\section*{The $T_0$ anomaly from a distribution of patch strengths}

A Schottky contact with small patches of low barrier can have an ideality factor of the form $n\approx 1+T_0/T$. This guide derives that form and the value of $T_0$ for patches whose strengths follow a Gaussian tail. At each stop marked \emph{Predict}, write down your answer before reading on.

\subsection*{Premises and conventions}

The semiconductor is n-type with uniform donor density $N$ and permittivity $\varepsilon$. Electron potential energies are divided by the elementary charge $q>0$ and quoted in volts, with the metal Fermi level as zero. We write
\begin{equation}
\beta=\frac{q}{kT},\qquad \eta=\frac{\varepsilon}{qN},\qquad W=\sqrt{2\eta V_b},
\label{defs}
\end{equation}
where $V_b$ is the band bending and $W$ the depletion width. A forward bias $V_a>0$ reduces the bending, so $dV_b/dV_a=-1$.

The premises are:
\begin{enumerate}
\item Away from patches, the interface barrier is $\Phi_0$, independent of bias.
\item A patch is a disc of radius $R$ whose barrier is lower by $\Delta$. It acts as a point dipole: $R\to0$ at fixed $p=\Delta R^2$.
\item Patches do not interact, and each saddle lies at a depth much smaller than $W$.
\item Current flows by thermionic emission, with density $A^{**}T^2e^{-\beta\Phi}(e^{\beta V_a}-1)$ over a local barrier $\Phi$.
\item Patch strengths $g$, defined below, have a half-Gaussian density about zero, and the patch current dominates the total current.
\end{enumerate}

The ideality factor is defined with the reverse flux divided out:
\begin{equation}
\frac1n=\frac1\beta\,\frac{d}{dV_a}\ln\frac{I}{1-e^{-\beta V_a}}\bigg|_T .
\label{ndef}
\end{equation}
A barrier independent of bias gives $I\propto e^{\beta V_a}(1-e^{-\beta V_a})$ and hence $n=1$.

\subsection*{Step 1: the potential in front of one patch}

In the depletion approximation the undisturbed band edge at depth $z$ is $\Phi_0-V_b+V_b(1-z/W)^2$. For $z\ll W$ this becomes $\Phi_0-2V_bz/W$.

The patch adds a solution of Laplace's equation with value $-\Delta$ on the disc and zero on the rest of the interface. The half-space Poisson formula weights each surface element by $z/(2\pi d^3)$, where $d$ is its distance from the field point. In the dipole limit the disc contributes its area $\pi R^2$ at one distance. With $\rho$ the lateral distance from the patch axis,
\begin{equation}
V(\rho,z)=\Phi_0-\frac{2V_b}{W}z-\frac{p\,z}{2(\rho^2+z^2)^{3/2}} .
\label{pot}
\end{equation}

\emph{Predict.} On the axis, one term pulls the band edge down near the interface and the other pulls it down deeper inside. What kind of stationary point lies between them?

On the axis the last term is $-p/(2z^2)$. The sum has a maximum along $z$. Sideways the patch term weakens, so the same point is a minimum along $\rho$. It is a saddle, and it sets the barrier for electrons crossing the patch.

\subsection*{Step 2: the saddle lowering}

Setting $\partial V/\partial z=0$ at $\rho=0$ gives
\begin{equation}
-\frac{2V_b}{W}+\frac{p}{z_s^3}=0
\quad\Longrightarrow\quad
z_s^3=\frac{pW}{2V_b}.
\label{zs}
\end{equation}
The lowering $L=\Phi_0-V(0,z_s)$ is the sum of two terms. By \eqref{zs}, $p/(2z_s^2)=V_bz_s/W$, so
\begin{equation}
L=\frac{2V_bz_s}{W}+\frac{V_bz_s}{W}=\frac{3V_bz_s}{W}.
\label{Lz}
\end{equation}
Inserting $z_s$ gives $L=3(p/2)^{1/3}(V_b/W)^{2/3}$. Since $V_b/W=\sqrt{V_b/(2\eta)}$,
\begin{equation}
L=g\left(\frac{V_b}{\eta}\right)^{1/3},\qquad
g=3\left(\frac p4\right)^{1/3}.
\label{L}
\end{equation}
This defines the patch strength $g$. It depends on the patch alone, while the factor $(V_b/\eta)^{1/3}$ carries bias and doping.

\subsection*{Step 3: the area that conducts}

Expanding the patch term of \eqref{pot} to second order in $\rho$ at $z=z_s$ gives
\begin{equation}
V(\rho,z_s)\simeq\Phi_0-L+c\rho^2,\qquad c=\frac{3p}{4z_s^4}.
\label{curv}
\end{equation}
The emission density in the saddle plane falls off as $e^{-\beta c\rho^2}$. Its integral over the plane is an effective area $\pi/(\beta c)$. From \eqref{zs}, $c=3V_b/(2Wz_s)$. From \eqref{Lz}, $z_s=LW/(3V_b)$. With $W^2=2\eta V_b$ these combine to $c=9V_b/(4\eta L)$, so
\begin{equation}
A_g=\frac{4\pi\eta L}{9\beta V_b}=\frac{4\pi g}{9\beta}\left(\frac{\eta}{V_b}\right)^{2/3}.
\label{area}
\end{equation}
The expansion requires the thermal width to be small compared with the saddle depth, $1/(\beta c)\ll z_s^2$. Since $cz_s^2=L/2$, this condition reads $\beta L\gg2$.

\subsection*{Step 4: sum over the distribution}

Let the number of patches per unit area with strength between $g$ and $g+dg$ be
\begin{equation}
\nu(g)\,dg=\frac{D}{\sigma}\sqrt{\frac2\pi}\;e^{-g^2/(2\sigma^2)}\,dg,\qquad g>0,
\label{dist}
\end{equation}
where $D$ is the total density of patches and $\sigma$ the width of the tail. Each patch carries the current $A^{**}T^2A_g\,e^{-\beta(\Phi_0-L)}(e^{\beta V_a}-1)$.

\emph{Predict.} Strong patches are rare but conduct exponentially well. Which strength contributes most to the exponent of the sum?

The exponent is $-g^2/(2\sigma^2)+\beta g(V_b/\eta)^{1/3}$. Its maximum lies at
\begin{equation}
g_*=\beta\sigma^2\left(\frac{V_b}{\eta}\right)^{1/3}=x\sigma,\qquad
x=\beta\sigma\left(\frac{V_b}{\eta}\right)^{1/3}.
\label{gstar}
\end{equation}
The number $x$ is the saddle lowering of a patch of strength $\sigma$, in units of $kT/q$. Because $g_*\propto1/T$ at fixed $V_b$, cooling shifts the current towards stronger and rarer patches.

To carry out the sum, substitute $g=\sigma t$. The integral that remains is
\begin{equation}
G(x)=\int_0^\infty t\,e^{-t^2/2+xt}\,dt .
\end{equation}
Write $t=(t-x)+x$ and complete the square, $-t^2/2+xt=x^2/2-(t-x)^2/2$. The part with $(t-x)$ integrates to 1, and the part with $x$ gives an error function:
\begin{equation}
G(x)=1+\sqrt{\frac\pi2}\;x\,e^{x^2/2}\left[1+\operatorname{erf}\frac{x}{\sqrt2}\right].
\label{G}
\end{equation}
At fixed temperature the area \eqref{area} contributes the factor $V_b^{-2/3}\propto x^{-2}$. The patch current is therefore
\begin{equation}
I_p\propto\left(e^{\beta V_a}-1\right)\frac{G(x)}{x^2}.
\label{Ip}
\end{equation}

\subsection*{Step 5: the ideality factor}

\emph{Predict.} Forward bias reduces $V_b$. Does the saddle lowering then grow or shrink, and does this push $n$ above or below 1?

By \eqref{L} the lowering shrinks, so the saddle barrier rises with forward bias. The current grows more slowly than $e^{\beta V_a}$, and $n$ is pushed above 1. The size follows from \eqref{ndef} and \eqref{Ip}. Since $x\propto V_b^{1/3}$, we have $dx/dV_a=-x/(3V_b)$, and
\begin{equation}
\frac1n=1-\frac{x}{3\beta V_b}\,\frac{d}{dx}\ln\frac{G}{x^2}.
\label{n1}
\end{equation}
Differentiating \eqref{G} gives $G'=(1+x^2)(G-1)/x+x$. Hence
\begin{equation}
x\,\frac{d}{dx}\ln\frac{G}{x^2}
=\frac{(1+x^2)(G-1)+x^2}{G}-2
=x^2-1-\frac1G .
\label{dlog}
\end{equation}
Now define $T_0$ through the term that comes from $x^2$:
\begin{equation}
\frac{T_0}{T}=\frac{x^2}{3\beta V_b}
\quad\Longrightarrow\quad
T_0=\frac{q\,\sigma^2}{3k\,\eta^{2/3}\,V_b^{1/3}} .
\label{T0}
\end{equation}
Equation \eqref{n1} becomes
\begin{equation}
\frac1n=1-\frac{T_0}{T}\left[1-\frac{1}{x^2}\left(1+\frac1G\right)\right].
\label{nfull}
\end{equation}
For $x^2\gg1$ the bracket tends to 1, because $G$ grows with $x$. For $T_0\ll T$ the reciprocal may be expanded to first order. Together these conditions give
\begin{equation}
n\approx1+\frac{T_0}{T}.
\label{result}
\end{equation}
The two approximations act in opposite directions. Replacing the bracket by 1 raises $n$, and cutting the expansion after first order lowers it.

\subsection*{Step 6: why the form is $T+T_0$}

\emph{Predict.} For a single patch of fixed strength, the exponent alone gives $1/n=1-dL/dV_b$. Does that expression contain the temperature?

From \eqref{L}, $dL/dV_b=L/(3V_b)$, which contains no temperature at fixed $V_b$. The distribution brings the temperature in. At the dominant strength the lowering is
\begin{equation}
L_*=g_*\left(\frac{V_b}{\eta}\right)^{1/3}=\frac{x^2}{\beta},
\qquad
\frac{L_*}{3V_b}=\frac{T_0}{T}.
\label{Lstar}
\end{equation}
So the leading ideality factor of the whole contact is that of its dominant patch, and the factor $1/T$ is the factor $1/T$ in $g_*$. Comparison with \eqref{Lz} gives a geometric reading: $T_0/T=z_*/W$, the depth of the dominant saddle as a fraction of the depletion width. The premise $z_s\ll W$ and the condition $T_0\ll T$ are therefore one and the same for the dominant patch.

Multiplying \eqref{result} by $kT$ gives $nkT\approx k(T+T_0)$. If $\sigma$, $\eta$ and $V_b$ are held fixed, $T_0$ is a constant, and a plot of $nT$ against $T$ is a straight line of slope 1 with intercept $T_0$.

\subsection*{Numerical illustration: a Pd/n-InP diode}

Take $T=$ 300 K and $N=$ 10¹⁶ cm$^{-3}$. The static dielectric constant of InP is 12.34 (compiled value, Rakita 2019). The contact enters through three assumed parameters: a band bending $V_b=$ 0.4 V at the bias considered, a patch density $D=$ 3 × 10¹⁰ cm$^{-2}$, and a tail width $\sigma$ equal to the strength of a patch with $p_\sigma=$ 8 V\,nm$^2$. The results below are those of this model diode.

With $\sigma=3(p_\sigma/4)^{1/3}$, equations \eqref{gstar} and \eqref{T0} take the forms
\begin{equation}
x=3\beta\left(\frac{p_\sigma V_b}{4\eta}\right)^{1/3},\qquad
T_0=\frac{3q}{k}\left(\frac{p_\sigma^2}{16\,\eta^2V_b}\right)^{1/3}.
\label{numforms}
\end{equation}

\emph{Predict.} If the donor density were eight times higher at the same $V_b$, by what factor would $T_0$ change? Since $\eta\propto1/N$, $T_0\propto N^{2/3}$, and the factor is 4.

The numbers follow in order:
\begin{itemize}
\item The screening parameter is $\eta=$ 6.82 × 10⁴ nm$^2$/V, and the depletion width is $W=$ 234 nm.
\item The reduced width of the tail is $x=$ 2.64, so $\beta L_*=x^2=$ 6.95, which exceeds the 2 of Step 3.
\item The dominant patch lowers its saddle by $L_*=$ 0.180 V, at a depth $z_*=$ 35.0 nm.
\item The anomaly temperature is $T_0=$ 44.9 K.
\end{itemize}

Premise 5 can be tested. Integrating $A_ge^{\beta L}$ over \eqref{dist} gives the ratio of the patch current to the current over the uniform barrier $\Phi_0$, per unit contact area:
\begin{equation}
r=\frac{4\sqrt{2\pi}}{9}\,\frac{D\,\eta\,x\,G(x)}{\beta^2V_b}.
\label{ratio}
\end{equation}
Here $r=$ 21.5, so the patch current dominates.

The simple law \eqref{result} gives $n=$ 1.150. Equation \eqref{nfull}, which keeps the conducting area and the full reciprocal, gives $n=$ 1.147 for the patch current. The two values agree to better than 1 percent.

The simple law \eqref{result} is compared with the full expression \eqref{nfull} as the temperature varies, with $V_b=$ 0.4 V, $N=$ 10¹⁶ cm$^{-3}$ and $p_\sigma=$ 8 V\,nm$^2$ held fixed. The curves cross a little below 300 K, where the two approximations cancel. On cooling from there the simple law falls increasingly short of the full result, because the expansion is cut after first order; on heating it lies above, because the bracket is replaced by 1.

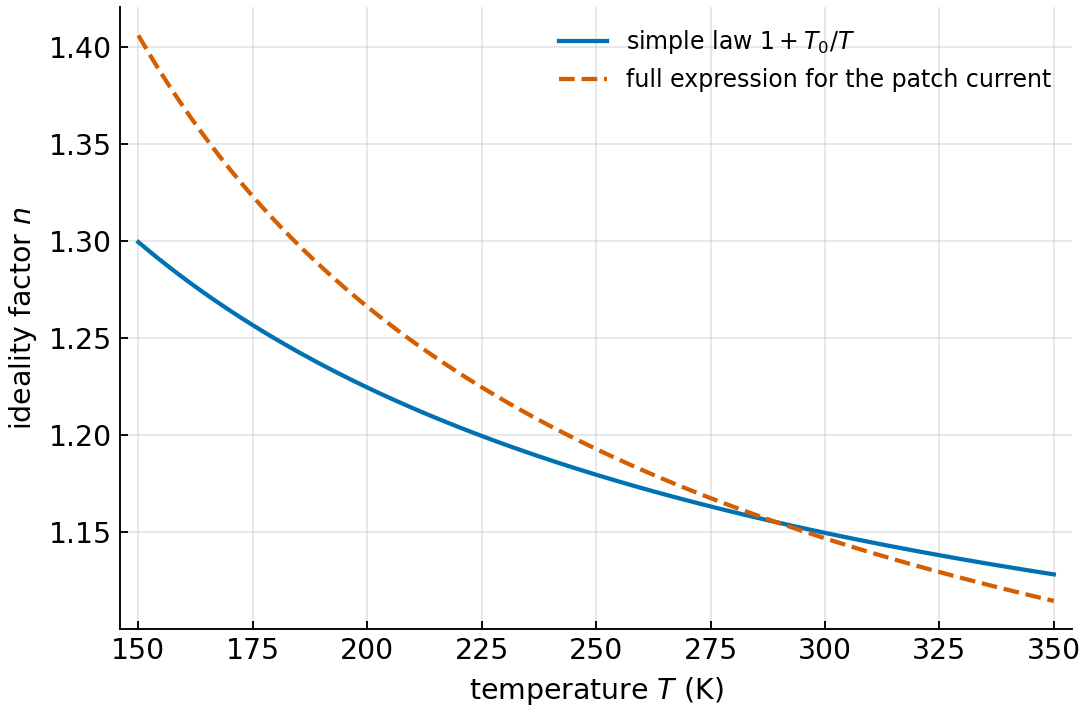

